# Boiling limit of a cylindrical heat-pipe wick: which parameters matter, and in which regime?

**Question.** I am sizing a cylindrical heat pipe that carries heat away from a chip package. The wick is steel mesh, the fluid is methanol and the vapour is at 330 K. For the onset of boiling in the wick I have

$$Q_b=\frac{2\pi L_e k_{\rm eff}T_v}{\rho_v h_{fg}\ln(r_i/r_v)}\left(\frac{2\sigma}{r_n}-\Delta p_c\right).$$

Here $L_e$ is the evaporator length, $k_{\rm eff}$ the conductivity of the wet wick, $r_i$ the inner wall radius, $r_v$ the vapour core radius, $r_n$ the nucleus radius and $\Delta p_c$ the local capillary pressure. How does $Q_b$ behave when each parameter is small or large? Where are the crossovers, given that $\Delta p_c$ itself grows with the heat load?

---

**Answer.** In short: the formula is the small-superheat form of the limit. Once $\Delta p_c$ is tied to the liquid flow, one number $\Lambda$ sorts the regimes:

$$Q_b=\frac{2\sigma}{r_n}\,\frac{G}{1+\Lambda},\qquad \Lambda=GH,$$

where $G$ is the heat flow per unit of driving pressure and $H$ is the liquid pressure drop per unit of heat flow. Both are derived below.

## Where the formula comes from

Take $\Delta p_c=p_v-p_l>0$, with the vapour pressure $p_v$ uniform along the core. At one axial position the liquid has the same pressure $p_l$ at the meniscus and at the wall. A gas-free spherical nucleus at the wall then needs the internal pressure

$$p_b=p_l+\frac{2\sigma}{r_n}=p_v+P,\qquad P=\frac{2\sigma}{r_n}-\Delta p_c .$$

The meniscus is in equilibrium at $(T_v,p_v)$ and the nucleus at $(T_w,p_b)$, both with liquid at $p_l$. Equal chemical potentials along the path between these states require

$$-s_l\,dT=-s_v\,dT+v_v\,dp\quad\Rightarrow\quad v_v\,dp=\frac{h_{fg}}{T}\,dT .$$

The liquid volume has dropped out because $p_l$ is fixed. To first order in $P$, with $\rho_v=1/v_v$,

$$T_w-T_v=\frac{T_vP}{\rho_v h_{fg}} .$$

Steady radial conduction through the wick, with its inner surface at $T_v$, gives

$$T_w-T_v=\int_{r_v}^{r_i}\frac{Q\,dr}{2\pi k_{\rm eff}L_e r}=\frac{Q\ln(r_i/r_v)}{2\pi k_{\rm eff}L_e}.$$

Equating the two temperature differences gives your formula, which I write as $Q_b=GP$ with

$$G=\frac{2\pi L_ek_{\rm eff}T_v}{\rho_vh_{fg}\ln(r_i/r_v)} .$$

## Dimensional analysis

In the linear formula $\rho_v$ and $h_{fg}$ enter as the product $B=\rho_vh_{fg}$, which has the dimension of a pressure. That leaves ten quantities: $Q_b,L_e,k_{\rm eff},T_v,B,r_i,r_v,\sigma,r_n,\Delta p_c$. Mass, length, time and temperature are four dimensions, and $L_e,k_{\rm eff},T_v,B$ are dimensionally independent. Six groups remain, and the result connects four of them:

$$\frac{Q_b}{L_ek_{\rm eff}T_v}=\frac{2\pi}{\ln(r_i/r_v)}\,\frac{2\sigma}{r_nB}\,(1-y),\qquad y=\frac{r_n\Delta p_c}{2\sigma}.$$

The groups $L_e/r_v$ and $r_n/r_v$ drop out, because the conduction is purely radial and the nucleus feels only local pressures.

At prescribed $\Delta p_c$, the small-$y$ correction is the factor $1-y$. The limit falls to half its value at $y=1/2$ and vanishes at $y=1$. If the smallest meniscus radius the mesh can form is $r_c$, then $\Delta p_c\le2\sigma/r_c$ and $y\le r_n/r_c$. A nucleus smaller than the pore radius $r_c$ therefore needs a positive superheat.

## Tying the capillary pressure to the load

Let the pipe be horizontal, with uniform heating over $L_e$, an adiabatic length $L_a$ and uniform cooling over $L_c$. The meniscus is flat at the far end of the condenser. The liquid flow rises linearly along the condenser, stays constant, and falls linearly along the evaporator. Darcy's law with viscosity $\mu$, permeability $K$ and liquid density $\rho_l$ gives, at the far end of the evaporator,

$$\Delta p_c=HQ,\qquad H=\frac{\mu L_{\rm eff}}{K\,\pi(r_i^2-r_v^2)\,\rho_lh_{fg}},\qquad L_{\rm eff}=L_a+\frac{L_e+L_c}{2}.$$

$\Delta p_c$ is largest at that end, so the wick nucleates there first. Solving $Q_b=G(2\sigma/r_n-HQ_b)$ gives the result stated at the top. Its two regimes are

$$Q_b\simeq\frac{2\sigma G}{r_n}(1-\Lambda)\quad(\Lambda\ll1),\qquad Q_b\simeq\frac{2\sigma}{r_nH}\left(1-\frac1\Lambda\right)\quad(\Lambda\gg1).$$

In the first, heat conduction sets the limit. In the second, liquid supply does. They cross at $\Lambda=1$.

A factor that enters $G$ alone acts with the logarithmic slope $1/(1+\Lambda)$, and a factor that enters $H$ alone with the slope $-\Lambda/(1+\Lambda)$. This gives the power of each parameter in $Q_b$, the others being held fixed:

| Parameter | $\Lambda\ll1$ | $\Lambda\gg1$ |
|---|---|---|
| $\sigma$ or $1/r_n$ | $1$ | $1$ |
| $k_{\rm eff}$ | $1$ | $0$ |
| $\rho_v$ | $-1$ | $0$ |
| $K$, $\rho_l$ or $1/\mu$ | $0$ | $1$ |
| $h_{fg}$ | $-1$ | $1$ |
| wick thickness $t=r_i-r_v$, thin wick | $-1$ | $1$ |
| $r_i$ at fixed $t$, thin wick | $1$ | $1$ |
| $L_e$ | $1$ | $-1$ |

The last row holds for $L_e$ much shorter and much longer than the crossover lengths. With $b=L_a+L_c/2$ and $\Lambda=aL_e(b+L_e/2)$, the maximum of $Q_b$ lies at $L_e=\sqrt{2/a}$.

## The competing capillary limit

The mesh can supply liquid up to $Q_{\rm cap}=2\sigma/(r_cH)$. Comparing the two limits gives

$$\frac{Q_b}{Q_{\rm cap}}=\frac{r_c}{r_n}\,\frac{\Lambda}{1+\Lambda}.$$

For $r_n\ge r_c$ boiling comes first at every $\Lambda$. For $r_n<r_c$ boiling comes first while

$$\Lambda<\Lambda_x=\frac{r_n}{r_c-r_n}.$$

Above $\Lambda_x$ the wick reaches its capillary limit before it boils. If $r_n<r_c/2$, then $\Lambda_x<1$, and the supply-controlled boiling regime is cut off before it begins.

## Wick thickness

Put $\tau=t/r_i$. At fixed $\Delta p_c$ the thin-wick expansion of the conduction factor is

$$\frac1{\ln(r_i/r_v)}=\frac1\tau-\frac12-\frac{\tau}{12}-\dots$$

The first two terms are a flat slab with the mean radius $r_i-t/2$. This slab overestimates the heat flow by the fraction $\tau^2/12$ at leading order. In the opposite limit $r_v\to0$, $Q_b$ vanishes as $1/\ln(r_i/r_v)$. The slope $d\ln Q_b/d\ln r_v=1/\ln(r_i/r_v)$ passes through one at $r_v=r_i/e$, which separates the strong from the weak dependence on core radius.

With the load-dependent $\Delta p_c$, thickness enters $\Lambda$ through

$$(r_i^2-r_v^2)\ln\frac{r_i}{r_v}=2t^2\left(1+\frac{\tau^2}{12}+\dots\right).$$

The term linear in $\tau$ cancels, so that

$$\Lambda\simeq\frac{t_0^2}{t^2},\qquad t_0^2=\frac{L_ek_{\rm eff}T_v\,\mu L_{\rm eff}}{K\rho_v\rho_lh_{fg}^2}.$$

The length $t_0$ does not contain the pipe radius. To leading order $Q_b\propto t/(t^2+t_0^2)$, with its maximum at $t=t_0$.

If only these two limits are considered, the heat the pipe can carry is the smaller of $Q_b$ and $Q_{\rm cap}$. For $r_n\ge r_c/2$ the best thickness is $t_0$. For $r_n<r_c/2$ it is the crossing of the two limits,

$$t_x=t_0\sqrt{\frac{r_c-r_n}{r_n}}>t_0,$$

because $Q_{\rm cap}$ rises with $t$ below $t_x$ and $Q_b$ falls above it.

## Small nuclei and low vapour pressure

For small $r_n$, $P$ is no longer small beside $p_v$. Take an ideal vapour of molecular mass $m$ and a constant $h_{fg}$, and define

$$\beta=\frac{k_BT_v}{mh_{fg}},\qquad \Pi=\frac{P}{p_v}.$$

Integrating $v_v\,dp=h_{fg}\,dT/T$ with $v_v=k_BT/(mp)$ gives

$$\frac{T_w-T_v}{T_v}=\frac{\beta\ln(1+\Pi)}{1-\beta\ln(1+\Pi)}
=\beta\Pi\left[1-\left(\tfrac12-\beta\right)\Pi+\dots\right],$$

provided $\beta\ln(1+\Pi)<1$. The leading term is the linear law, since $\rho_vh_{fg}=p_v/\beta$. For $\beta<1/2$ the first correction lowers the boiling limit. With $\Delta p_c=HQ$ the fractional change of $Q_b$ is

$$\frac{\delta Q_b}{Q_b}=-\frac{(1/2-\beta)\Pi}{1+\Lambda}.$$

For $\Pi\gg1$ one has $\ln(1+\Pi)=\ln\Pi+1/\Pi+\dots$, so the $1/r_n$ law gives way to a logarithm. The crossover $\Pi=1$ lies at

$$r_s=\frac{2\sigma}{p_v+\Delta p_c}.$$

## Vapour temperature

The explicit factor $T_v$ suggests a limit that rises with temperature, but $\rho_v$ follows the saturation curve. With an ideal vapour, the liquid volume neglected beside the vapour volume, and $h_{fg},\sigma,k_{\rm eff},\Delta p_c$ constant, $G\propto T_v^2/p_v(T_v)$ and

$$\frac{d\ln Q_b}{d\ln T_v}=2-\frac1\beta .$$

For $\beta<1/2$ the linear limit falls as the pipe gets hotter. On cooling, $p_v$ drops and $\Pi$ grows, so the logarithmic form takes over.

## Numbers for your pipe

I use a model fluid with methanol's molecular mass, 32.04 amu. The other fluid and wick parameters are assumed round values, so the results belong to this model and are not measured properties of methanol or of a steel mesh.

| Input | Value | Status |
|---|---|---|
| $T_v$ | 330 K | set |
| $r_i$, $r_v$ | 5 mm, 4.5 mm | set |
| $L_e$, $L_a$, $L_c$ | 50 mm, 100 mm, 50 mm | set |
| $p_v$ | 75 kPa | assumed |
| $h_{fg}$ | 1100 J/g | assumed |
| $\sigma$ | 0.02 N/m | assumed |
| $\rho_l$, $\mu$ | 750 kg/m³, 0.0004 Pa s | assumed |
| $k_{\rm eff}$ | 0.5 W/(m K) | assumed |
| $K$ | 100 µm² | assumed |
| $r_n$, $r_c$ | 5 µm, 40 µm | assumed |

The ideal-gas law gives $\rho_v$ = 0.876 kg/m³. From there:

| Result | Value |
|---|---|
| $2\sigma/r_n$ | 8 kPa |
| $\Lambda$ | 0.0249 |
| $\Lambda_x$ | 0.143 |
| $Q_b$, linear superheat | 3.99 W |
| $\Delta p_c$ at that load | 194 Pa |
| $T_w-T_v$ at that load | 2.67 K |
| $Q_b$, logarithmic superheat | 3.83 W |
| $Q_{\rm cap}$ | 20.5 W |

Since $\Lambda<\Lambda_x<1$, this pipe reaches the boiling limit before the capillary limit, in the conduction-controlled regime. The logarithmic law lowers $Q_b$ by 4.0 percent; the leading correction above predicts 4.3 percent. The mean-radius slab is off by 0.092 percent. With $\beta$ = 0.0779, the temperature exponent of the linear law at fixed $\Delta p_c$ is −10.8.

The next table shows where the capillary limit takes over when one parameter is changed and the others are kept. The first three rows use the linear superheat, and the thickness row also uses the thin-wick form. For the last two rows, define the fractional superheat at the capillary limit,

$$\Theta=\frac{Q_{\rm cap}\ln(r_i/r_v)}{2\pi k_{\rm eff}L_eT_v}.$$

Setting it equal to the logarithmic superheat with $\Delta p_c=2\sigma/r_c$ gives the crossover radius

$$r_{n,x}=\frac{2\sigma}{2\sigma/r_c+p_v\left(e^{\Theta/[\beta(1+\Theta)]}-1\right)} .$$

The crossover temperature is the numerical root of the same condition, with $p_v$ following the saturation curve and the other material parameters constant.

| Parameter changed | Crossover | Capillary limit comes first |
|---|---|---|
| $t$ | 0.209 mm | below |
| $k_{\rm eff}$ | 2.87 W/(m K) | above |
| $L_e=\sqrt{b^2+2\Lambda_x/a}-b$ | 194 mm | above |
| $r_n$ | 0.778 µm | below |
| $T_v$ | 278 K | below |

The peak of $Q_b$ at $L_e=\sqrt{2/a}$ is out of reach here: $\Lambda=1+ab\sqrt{2/a}>1$ there, which exceeds $\Lambda_x$.

The present wick is 0.500 mm thick, above $t_x$, while $t_0$ is 0.0789 mm. Thinning it to $t_x$ at fixed $r_i$ raises the linear-model limit from 3.99 W to 8.83 W. Thinning it further lowers the usable heat again, because the liquid supply then fails first.

The heat load $Q$ at the boiling limit (linear superheat) and at the capillary limit is plotted against the wick thickness $t$, with $r_i$ = 5 mm and all other inputs fixed at the values tabulated above. The usable heat follows the lower of the two curves and is largest where they cross, at $t_x$. The boiling limit alone peaks near $t_0$, but there the capillary limit is already well below it.

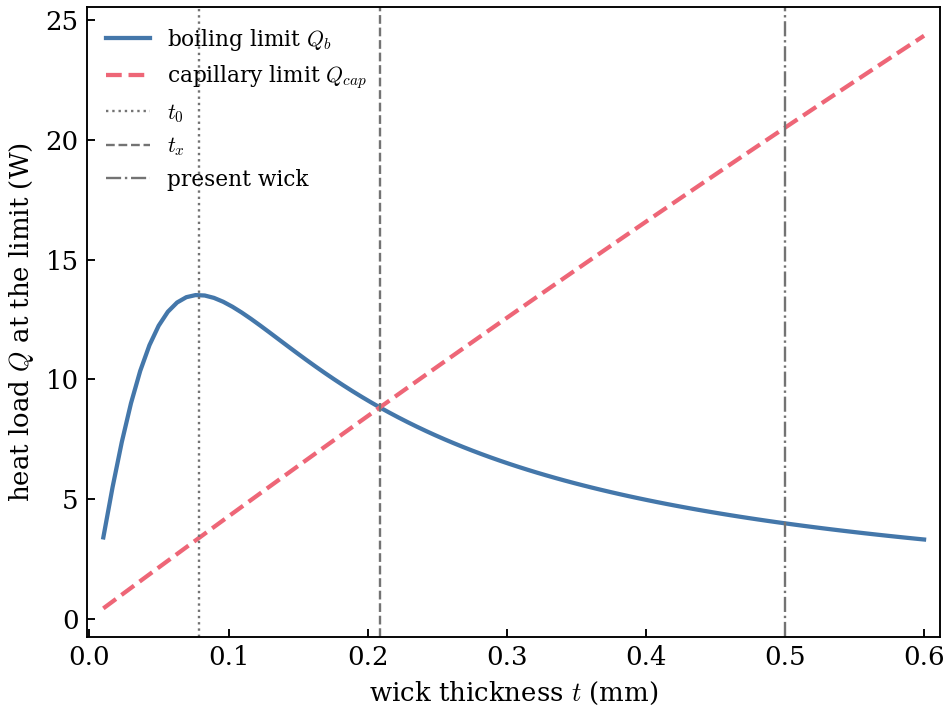

The crossover to logarithmic superheat, at the $\Delta p_c$ found above, lies at $r_s$ = 0.532 µm. There the linear law gives a superheat of 25.7 K and the logarithmic law 18.8 K. For your assumed nucleus the linear formula needs the small correction computed above; for a nucleus near $r_s$, use the logarithm.